**Pair interference of two ring sources: heater calibration from coincidence counts**

**1. Setting and conventions**

- Two identical silicon nitride rings, one per waveguide arm, each emit degenerate photon pairs into their own arm (modes a and b).
- A titanium nitride heater on arm b, placed after the ring, adds a phase φ per photon. It leaves both rings unchanged.
- A balanced coupler joins the arms; its outputs are c and d, with one detector each.
- Coupler convention: a† → (c† + i d†)/√2, b† → (i c† + d†)/√2.
- Pump: two tones with amplitudes α₁, α₂. One photon is taken from each tone, and two photons appear at the mean frequency. The pair amplitude is proportional to α₁α₂. "In phase" means that α₁α₂ is the same at both rings.
- Premises: one optical mode per arm, equal transmission of the arms, weak pumping.

Task: from coincidence counts at a few heater powers, find the phase per unit power, the phase at zero power, the strength of the pair signal and the floor beneath it, each with its error.

**2. Forward model: the pair fringe**

To first order in the small pair amplitude ζ the rings emit

|0⟩ + (ζ/2)(a†² + b†²)|0⟩.

Given one pair, the normalised state is (a†² + b†²)|0⟩/2, since a†²|0⟩ = √2 |2⟩. The pair is in arm a or in arm b, with equal amplitudes.

The heater turns b† into e^{iφ}b†, hence b†² into e^{2iφ}b†². Both photons of the pair carry the phase.

The coupler gives

a†² → (c†² + 2i c†d† − d†²)/2
b†² → (−c†² + 2i c†d† + d†²)/2

so the state becomes

[(1 − e^{2iφ})(c†² − d†²)/4 + i(1 + e^{2iφ})c†d†/2] |0⟩.

Probability of one photon in each output:

P₁₁ = |1 + e^{2iφ}|²/4 = **cos²φ** = (1 + cos 2φ)/2.

Probability of both photons in c: 2·|1 − e^{2iφ}|²/16 = (sin²φ)/2. The same holds for d. The three probabilities sum to 1.

Comparison with one photon: send it into input a of a first coupler of the same kind, then through φ in arm b, then through the second coupler. The amplitude at output d is i(1 + e^{iφ})/2, and the probability is (1 + cos φ)/2. Its period in φ is 2π; that of the pair fringe is π.

**3. From probability to counts**

Mean photon number in c per pair: cos²φ + 2·(sin²φ)/2 = 1, whatever φ is. The same holds for d.

Take detectors whose click probability is proportional to photon number. Then the single count rates don't depend on φ. Coincidences between clicks of independent origin (different pairs, dark counts) have a rate set by the product of the single rates, so they form a floor b that doesn't depend on φ either.

Take the heater phase as linear in electrical power P. The mean count in a fixed time is then

C(P) = N cos²φ + b, φ = φ₀ + κP.

Four unknowns:
- N: pair coincidences at φ = 0
- b: floor
- κ: phase per power, taken positive
- φ₀: phase at zero power, including any fixed path difference

**4. Data**

The following readings are made for the exercise. Each count lasts 60 s.

| reading | heater power (mW) | coincidences |
|---|---|---|
| C₁ | 0 | 3421 |
| C₂ | 45 | 3214 |
| C₃ | 90 | 226 |
| C₄ | 135 | 2241 |
| C₅ | 67.5 | 1449 |

- Power step: ΔP = 45 mW. C₅ lies at the midpoint of the run.
- The power meter has a relative scale uncertainty u = 0.5% (standard deviation) and no zero error.
- Known bound from the design of the exercise: one step changes φ by more than 0 and less than π.

C₁ to C₄ leave two candidates for κ. C₅ is held back to choose between them.

**5. Inversion**

Write β = κΔP, and let θ = 2φ at the midpoint. With A = N/2 + b and B = N/2,

C₁ = A + B cos(θ − 3β)
C₂ = A + B cos(θ − β)
C₃ = A + B cos(θ + β)
C₄ = A + B cos(θ + 3β).

**Step 1: differences remove A.**

D₁ = C₁ − C₄ = 2B sin θ sin 3β
D₂ = C₂ − C₃ = 2B sin θ sin β

The ratio removes B and θ as well:

r = D₁/D₂ = sin 3β / sin β = 1 + 2 cos 2β.

Data: D₁ = 1180, D₂ = 2988, r = 0.395.

For 0 < β < π there are two roots:

β = ½ arccos[(r − 1)/2] and β′ = π − β.

Values: β = 0.939 rad, β′ = 2.20 rad.

**Step 2: the two quadratures.** With S = C₂ + C₃ − C₁ − C₄,

X = B cos θ = S/(8 sin²β cos β)
Y = B sin θ = D₂/(2 sin β).

The first line follows from S = 2B cos θ (cos β − cos 3β) and cos β − cos 3β = 4 sin²β cos β.

**Step 3: amplitude and mean.**

B = √(X² + Y²), A = (C₂ + C₃)/2 − X cos β.

Going from β to β′ flips the sign of cos β, hence of X. It leaves Y, B and A as they were. Both roots reproduce C₁ to C₄ exactly, so these four counts can't choose between them.

**Step 4: the midpoint chooses.** There the model predicts A + X for β and A − X for β′.

- β: predicted 1424 ± 37
- β′: predicted 2869 ± 40
- counted: C₅ = 1449

The errors come from section 6. Divide the difference between count and prediction by the combined standard deviation, taking C₅ as the variance of the fifth count. This gives 0.46 for β and −25.7 for β′. The root β′ is rejected; β passes.

The coincidence count in 60 s is plotted against heater power for both roots, with the same A = 2146 and B = 1987. The two curves meet at the readings C₁ to C₄. At the midpoint they are far apart, and C₅ lies close to the curve for β.

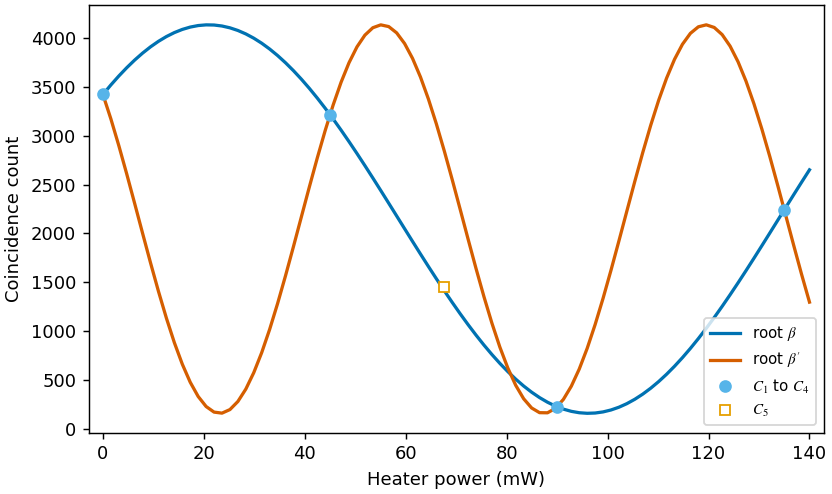

**Step 5: parameters.** Here Y > 0, so θ = arccos(X/B) = 1.94 rad. The midpoint lies 3/2 steps above zero power, hence

φ₀ = θ/2 − 3β/2, κ = β/ΔP, N = 2B, b = A − B.

**6. How errors carry through**

Each count is Poisson distributed and independent of the others. Its variance equals its mean and is estimated by the count itself. Small deviations δC of the counts are followed to first order.

**β.** From r = D₁/D₂:

δr = (δD₁ − r δD₂)/D₂.

From r = 1 + 2 cos 2β: δr = −4 sin 2β δβ. Therefore

δβ = −(δD₁ − r δD₂)/(4 D₂ sin 2β).

D₁ contains C₁ and C₄, and D₂ contains C₂ and C₃, so the variances add without cross terms:

σ_β² = [C₁ + C₄ + r²(C₂ + C₃)]/(4 D₂ sin 2β)².

Value: σ_β = 0.0069 rad.

**Quadratures.**

δX = δS/(8 sin²β cos β) − X(2 cot β − tan β) δβ
δY = δD₂/(2 sin β) − Y cot β δβ

**The rest.**

δA = (δC₂ + δC₃)/2 − cos β δX + X sin β δβ
δB = (X δX + Y δY)/B
δθ = (X δY − Y δX)/B²
δφ₀ = δθ/2 − 3δβ/2
δN = 2δB
δb = δA − δB

Each δ is a linear form Σⱼ gⱼ δCⱼ, with variance Σⱼ gⱼ²Cⱼ. The midpoint predictions A ± X have the deviations δA ± δX.

Shift of each parameter when one count rises by its own standard deviation √Cⱼ:

| count raised | κ (rad/W) | φ₀ (rad) | N | b |
|---|---|---|---|---|
| C₁ | -0.114 | 0.0116 | 27.0 | 0.9 |
| C₂ | 0.044 | -0.0103 | 47.0 | -7.3 |
| C₃ | -0.012 | 0.0004 | -19.6 | 14.7 |
| C₄ | 0.092 | -0.0022 | 0.5 | 6.3 |

The root of the sum of squares down a column is the counting error of that parameter. The outer readings C₁ and C₄ contribute most to the error of κ. The low reading C₃ contributes most to that of b.

Check of the first-order step: raise C₁ by √C₁ and solve for β again without approximation. The shift is −0.005126 rad; the linear form gives −0.005134 rad.

**Power scale.** Let the true power be (1 + ε) times the reading, with ε of standard deviation u. The inversion uses equal steps and the ratio 3/2, and neither depends on ε. So β, θ, φ₀, N and b keep their values, while κ = β/[(1 + ε)ΔP]. To first order

(σ_κ/κ)² = (σ_β/β)² + u².

**7. Result**

- κ = 20.87 ± 0.19 rad/W
- φ₀ = -0.437 ± 0.016 rad, modulo π
- N = 3974 ± 58, a rate of 66.2 per second at φ = 0
- b = 159 ± 18

The addition "modulo π" follows from cos²φ: the replacement φ₀ → φ₀ + π leaves every coincidence count unchanged. The one-photon fringe turns from (1 + cos φ)/2 into (1 − cos φ)/2 under the same replacement, so a one-photon measurement with the same phase reference would settle it.

Periods in heater power:
- pairs: π/κ = 151 mW
- one photon: 2π/κ = 301 mW

Contrast of the raw coincidence fringe: (C_max − C_min)/(C_max + C_min) = N/(N + 2b) = 0.926. In this model the floor alone keeps it below 1; the pair part N cos²φ has contrast 1.

**8. Setting the heater: correlated errors**

κ and φ₀ come from the same counts. The correlation coefficient of their counting errors is −0.82: a fit with too large a slope tends to have too low a starting phase.

Meter reading that gives a chosen phase φ:

P = mΔP, m = (φ − φ₀)/β.

Differentiate at fixed φ:

δP = −(ΔP/β)(δφ₀ + m δβ).

Both terms must be added before squaring. The power scale drops out, because P is a reading on the same meter.

- Pairs split (φ = 0): P = 21.0 ± 0.63 mW. Without the correlation the error would come out as 0.77 mW.
- Pairs stay together (φ = π/2, P₁₁ = 0): P = 96.2 ± 0.44 mW.

The second setting has the smaller error.

**9. Midpoint and step for a small error of β**

Put D₂ = 2B sin θ sin β into σ_β. To compare step sizes, give all four counts the same variance v. Then

σ_β = √(2v) · √(1 + r²)/(8B |sin θ| sin β sin 2β), r = 1 + 2 cos 2β.

- Midpoint: the error is least for |sin θ| = 1, where the pair fringe is steepest. It diverges as sin θ → 0, with the midpoint on a maximum or minimum of the fringe.
- Step: the β-dependent factor √(1 + r²)/(sin β sin 2β), minimised numerically for 0 < β < π/2, is least at β = 1.02 rad. With the κ found above this means ΔP = 48.7 mW.

Take the midpoint at φ = 3π/4, so that θ = 3π/2. The run then starts at a reading of 60.8 mW, and all four powers are positive. With Y < 0 at this midpoint, the angle is θ = 2π − arccos(X/B).